## The Bigeleisen–Wolfsberg equation and its three factors

### Statement and conventions

A reaction is run with a light (L) and a heavy (H) isotopologue of one reactant. An example is hydrogen abstraction from silane, a deposition gas,

$$\mathrm{H + SiH_4 \to H_2 + SiH_3},$$

with $^{28}$Si or $^{30}$Si. The superscript R denotes the reactants and ‡ the saddle point. For a real vibration of frequency $\nu_i$ set $u_i=h\nu_i/k_BT$. The unstable mode at the saddle has $\omega^2=-\lambda^2<0$, and $\nu^\ddagger=\lambda/2\pi>0$. Products over ‡ run over the real vibrations there and leave out the unstable mode. Products over R run over the vibrations of all reactants.

Transmission coefficients $\kappa$ and symmetry numbers $\sigma$ (each divided by the number of mirror-image forms) are split off:

$$\frac{k_L}{k_H}=\frac{\kappa_L}{\kappa_H}\,\frac{\sigma^R_L\,\sigma^\ddagger_H}{\sigma^R_H\,\sigma^\ddagger_L}\;\mathcal R .$$

For a species of total mass $M$ define $J=M^3I_aI_bI_c$ if it is nonlinear, $J=M^3I^2$ if it is linear and $J=M^3$ if it is an atom. $J^R$ is the product over the reactants. The result is

$$\mathcal R=\mathrm{MMI}\times\mathrm{EXC}\times\mathrm{ZPE}=\frac{\nu^\ddagger_L}{\nu^\ddagger_H}\,\frac{f^R}{f^\ddagger},\tag{1}$$

$$\mathrm{MMI}=\left(\frac{J^\ddagger_L}{J^\ddagger_H}\frac{J^R_H}{J^R_L}\right)^{1/2},\tag{2}$$

$$\mathrm{EXC}=\prod_{R}\frac{1-e^{-u_{L}}}{1-e^{-u_{H}}}\prod_{\ddagger}\frac{1-e^{-u_{H}}}{1-e^{-u_{L}}},\tag{3}$$

$$\mathrm{ZPE}=\exp\Big[\tfrac12\sum_R(u_L-u_H)-\tfrac12\sum_\ddagger(u_L-u_H)\Big],\tag{4}$$

$$f=\prod\frac{w(u_H)}{w(u_L)},\qquad w(u)=\frac{u\,e^{-u/2}}{1-e^{-u}}=\frac{u/2}{\sinh(u/2)}.\tag{5}$$

### First derivation: partition functions and a determinant

**Step 1: the three factors.** Transition-state theory gives

$$k=\kappa\,\frac{k_BT}{h}\,\frac{Q^\ddagger}{Q^R}\,e^{-V^\ddagger/k_BT},$$

where each $Q$ is taken per unit volume and measured from its own potential minimum or saddle. The barrier $V^\ddagger$ belongs to the Born–Oppenheimer surface, which both isotopologues share, so it cancels in the ratio:

$$\mathcal R=\frac{Q^\ddagger_L}{Q^\ddagger_H}\frac{Q^R_H}{Q^R_L}\quad(\text{symmetry numbers removed}).$$

Translation contributes a factor proportional to $M^{3/2}$. Classical rigid rotation contributes $(I_aI_bI_c)^{1/2}$, or $I$ for a linear species. Together they give $J^{1/2}$. A harmonic mode contributes

$$\sum_{n=0}^\infty e^{-u(n+1/2)}=\frac{e^{-u/2}}{1-e^{-u}}.$$

The factors $J^{1/2}$ collect into (2), the denominators into (3) and the exponentials into (4). This proves the first equality in (1).

**Step 2: the product rule.** Let $K$ be the Cartesian force-constant matrix of a species at a stationary point, $m$ the diagonal matrix of the atomic masses (each three times), and $D=m^{-1/2}Km^{-1/2}$, whose eigenvalues are the $\omega^2$. Let the columns of $T$ be the displacements for unit translations and for unit rotations about the principal axes through the centre of mass. Then $KT=0$ and $T^{\mathsf T}mT$ is diagonal with determinant $J$.

Evaluate $\Delta=\det(D+m^{1/2}TT^{\mathsf T}m^{1/2})$ in two ways.

*Way one.* The columns of $m^{1/2}T$ span the null space of $D$, so the two terms act in orthogonal subspaces. With a prime for the product of nonzero eigenvalues,

$$\Delta=J\,{\prod}'\omega^2 .$$

*Way two.* Take out the masses: $\Delta=\det(K+AA^{\mathsf T})/\det m$ with $A=mT$. Choose an orthonormal basis split into the range and the null space of $K$. There $K$ has one nonzero block $K'$, and $A$ has the blocks $A_1$ and $A_2$, with $A_2$ square. The Schur complement of the block $A_2A_2^{\mathsf T}$ is

$$K'+A_1A_1^{\mathsf T}-A_1A_2^{\mathsf T}(A_2A_2^{\mathsf T})^{-1}A_2A_1^{\mathsf T}=K'.$$

Hence $\det(K+AA^{\mathsf T})=\det K'\,(\det A_2)^2$. Since $T(T^{\mathsf T}T)^{-1/2}$ is an orthonormal basis of the null space, $(\det A_2)^2=J^2/\det(T^{\mathsf T}T)$.

Equating the two values gives

$${\prod}'\omega^2=\frac{J}{\det m}\,\frac{\det K'}{\det(T^{\mathsf T}T)}.\tag{6}$$

Isotopic substitution moves the centre of mass and turns the principal axes. The first adds translation columns to rotation columns, and the second is an orthogonal change of columns. Both leave $\det(T^{\mathsf T}T)$ unchanged, so the last fraction in (6) is independent of the masses. At a saddle both sides are negative, and the ratio of two isotopologues is still positive.

**Step 3: combination.** Take square roots of the L/H ratios of (6):

$$\left(\frac{J^\ddagger_L}{J^\ddagger_H}\right)^{1/2}=\left(\frac{\det m_L}{\det m_H}\right)^{1/2}\frac{\nu^\ddagger_L}{\nu^\ddagger_H}\prod_\ddagger\frac{u_L}{u_H},\qquad
\left(\frac{J^R_H}{J^R_L}\right)^{1/2}=\left(\frac{\det m_H}{\det m_L}\right)^{1/2}\prod_R\frac{u_H}{u_L}.$$

The saddle contains the same atoms as the reactants together, so the mass determinants cancel in the product:

$$\mathrm{MMI}=\frac{\nu^\ddagger_L}{\nu^\ddagger_H}\;\prod_R\frac{u_H}{u_L}\;\prod_\ddagger\frac{u_L}{u_H}.\tag{7}$$

Multiplying (7) by (3) and (4) joins each $u$ to its $e^{-u/2}/(1-e^{-u})$ and forms $w(u)$. This gives $(\nu^\ddagger_L/\nu^\ddagger_H)\,f^R/f^\ddagger$, the second equality in (1).

### Second derivation: classical flux and imaginary-time paths

This route starts from the classical flux through a dividing surface in Cartesian phase space and then quantises the real vibrations. The integrals refer to one labelled arrangement of the nuclei. Counting the equivalent arrangements supplies the symmetry numbers already split off.

**Step 1: the dividing surface.** At the saddle let $e$ be the unit eigenvector of $D$ with eigenvalue $-\lambda^2$. Put $b=m^{1/2}e$ and $v=m^{-1/2}e$, so that $Kv=-\lambda^2b$ and $b\cdot v=1$. For a displacement $x$ from the saddle, the surface is $s=b\cdot x=0$, carried along by translations and rotations. Because $e$ is orthogonal to the zero modes, $b$ is orthogonal to all columns of $T$.

**Step 2: momenta.** The velocity $\dot s=b^{\mathsf T}m^{-1}p$ is Gaussian with variance $k_BT\,b^{\mathsf T}m^{-1}b=k_BT$. Its mean over the forward half is

$$\langle\dot s\,\theta(\dot s)\rangle=\sqrt{k_BT/2\pi}.$$

The remaining momentum integral is $\prod_a(2\pi m_ak_BT/h^2)^{3/2}$ over the atoms $a$.

**Step 3: positions.** Integration over translations and rotations gives a factor free of masses. There remain $d$ coordinates orthogonal to the columns of $T$, with force-constant matrix $K'$. If $b\cdot x=0$, then $x^{\mathsf T}Kv=0$. The surface is thus conjugate to $v$, the direction that carries the one negative curvature, and $K'$ is positive on it. With one axis along $b$, the determinant of $K'$ restricted to the surface is $\det K'\,(b^{\mathsf T}K'^{-1}b)/|b|^2$, and $b^{\mathsf T}K'^{-1}b=-1/\lambda^2$. Therefore

$$\int d^dx\,\delta(b\cdot x)\,e^{-x^{\mathsf T}K'x/2k_BT}=(2\pi k_BT)^{(d-1)/2}\frac{\lambda}{|\det K'|^{1/2}}.\tag{8}$$

The product of steps 2 and 3 is

$$\text{flux}=C^\ddagger\,\nu^\ddagger\prod_a m_a^{3/2},\tag{9}$$

with $C^\ddagger$ independent of the masses. The classical reactant partition function is likewise $C^R\prod_am_a^{3/2}$. The mass products cancel in the rate coefficient, and

$$\left(\frac{k_L}{k_H}\right)_{\rm cl}=\frac{\nu^\ddagger_L}{\nu^\ddagger_H}.\tag{10}$$

**Step 4: quantum vibrations.** For a real mode with mass-weighted coordinate $q$, write the closed imaginary-time path as a mean $q_0$ plus Fourier components $q_n$ of frequency $\Omega_n=2\pi nk_BT/\hbar$. Its weight is

$$\exp\Big\{-\frac1{k_BT}\Big[\tfrac12\omega^2q_0^2+\sum_{n\ge1}(\Omega_n^2+\omega^2)|q_n|^2\Big]\Big\}.$$

The integral over $q_0$ is the classical one. Each complex $q_n$ gives a factor proportional to $1/(\Omega_n^2+\omega^2)$. The measure follows from the free particle, $\omega=0$, for which the quantum and classical partition functions agree. With Euler's product for the hyperbolic sine,

$$\frac{q_{\rm qm}}{q_{\rm cl}}=\prod_{n=1}^\infty\left(1+\frac{u^2}{4\pi^2n^2}\right)^{-1}=\frac{u/2}{\sinh(u/2)}=w(u).\tag{11}$$

On the surface the unstable coordinate is fixed and the real modes are free, so each of them acquires $w(u)$. The reactant modes acquire the same factor in the denominator of $k$. Hence

$$\mathcal R=\frac{\nu^\ddagger_L}{\nu^\ddagger_H}\prod_\ddagger\frac{w(u_L)}{w(u_H)}\prod_R\frac{w(u_H)}{w(u_L)}=\frac{\nu^\ddagger_L}{\nu^\ddagger_H}\frac{f^R}{f^\ddagger}.$$

**Step 5: the three factors.** Splitting $w(u)$ into $u$, $e^{-u/2}$ and $1/(1-e^{-u})$ gives ZPE, EXC and the right side of (7). To express the last in masses and moments, evaluate the classical integrals again in centre-of-mass, angular and normal coordinates. The reactant integral is then proportional to $(J^R)^{1/2}\prod_R u^{-1}$. The flux is proportional to $(J^\ddagger)^{1/2}\prod_\ddagger u^{-1}$, because the unstable coordinate contributes $k_BT/h$ whatever the masses. The L/H ratio of flux to reactant integral is therefore

$$\mathrm{MMI}\,\prod_\ddagger\frac{u_H}{u_L}\,\prod_R\frac{u_L}{u_H},$$

with MMI as in (2). By (10) it equals $\nu^\ddagger_L/\nu^\ddagger_H$, which is (7).

### A three-mass model

Replace the silyl group by a point mass, $m_{\rm Si}+3m_{\rm H}$. Silane becomes a diatomic with assumed force constant 280 N/m and assumed bond length 1.5 Å. The saddle is a linear chain H–H–SiH$_3$ with assumed lengths $r_1=$ 1.1 Å (H–H) and $r_2=$ 1.6 Å. Its energy to second order is

$$V-V^\ddagger=\tfrac12k_1s_1^2+\tfrac12k_2s_2^2+k_{12}s_1s_2+\tfrac12k_b(\delta_x^2+\delta_y^2),$$

where $s_1,s_2$ are the bond extensions and $\delta_x,\delta_y$ the bending angles in two perpendicular planes. The assumed constants are $k_1=$ 40 N/m, $k_2=$ 100 N/m, $k_{12}=$ 80 N/m and $k_b=$ 0.6 eV/rad². Since $k_1k_2<k_{12}^2$, one stretching mode is unstable. The atomic masses are 1.00783 amu for H, 27.9769 amu for $^{28}$Si and 29.9738 amu for $^{30}$Si.

| Mode | Light (cm$^{-1}$) | Heavy (cm$^{-1}$) |
|---|---|---|
| Reactant stretch | 2206.52 | 2204.41 |
| Saddle, real stretch | 1034.13 | 1032.41 |
| Saddle, bend (twice) | 718.92 | 718.84 |
| Saddle, unstable ($\nu^\ddagger/c$) | 823.32 | 823.17 |

At 500 K the factors are

- MMI = 1.00114, from the masses and moments in (2) and equally from the frequencies in (7);
- EXC = 0.99967;
- ZPE = 1.00030.

Their product is $\mathcal R=$ 1.00111, so the light isotopologue of the model reacts faster by 1.11 parts per thousand when $\kappa_L=\kappa_H$. The symmetry numbers cancel, because the substitution leaves them unchanged. As $T\to\infty$ every $w(u)\to1$, and the model's $\mathcal R$ tends to $\nu^\ddagger_L/\nu^\ddagger_H=$ 1.00018.

The isotope effect $\mathcal R$ falls as the temperature rises, although MMI stays constant, because ZPE declines towards 1 and EXC drops further below 1. The plot shows how far $\mathcal R$ and its three factors deviate from 1, in parts per thousand, with the masses, bond lengths and force constants of the model held fixed. Where $\mathcal R$ crosses MMI, near 500 K, EXC and ZPE cancel.

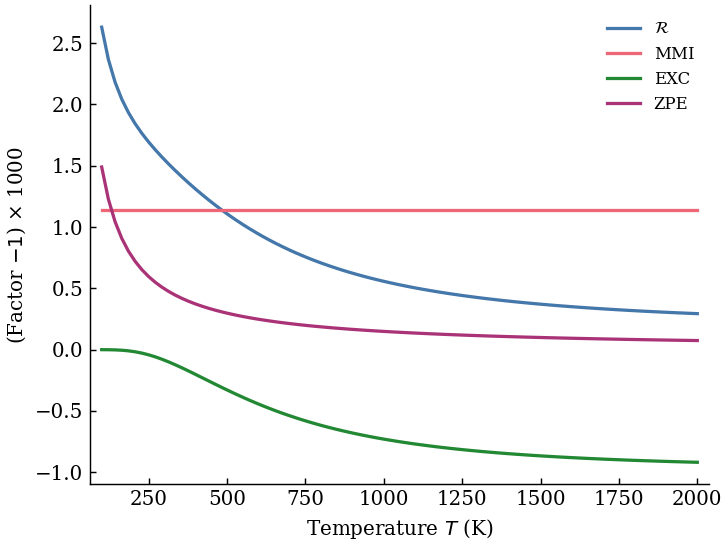

### What each route assumes

**Both routes** assume one Born–Oppenheimer surface for the two isotopologues, thermal equilibrium of the reactants, a harmonic expansion about the minima and the saddle, classical translation and rotation, and a transmission coefficient that carries recrossing and tunnelling.

**The first route** takes the transition-state rate expression as its premise, together with the separation of each partition function into translation, rigid rotation and vibration. The product rule then needs $KT=0$, which holds at a stationary point of a potential invariant under translation and rotation.

**The second route** takes as its premise the one-way classical flux through the surface normal to the unstable mode in mass-weighted coordinates. It adds quantum mechanics through path integrals for the real modes alone. It reaches $(\nu^\ddagger_L/\nu^\ddagger_H)f^R/f^\ddagger$ without separating rotation from vibration in the momenta. That separation enters in step 5, where MMI is written in masses and moments of inertia.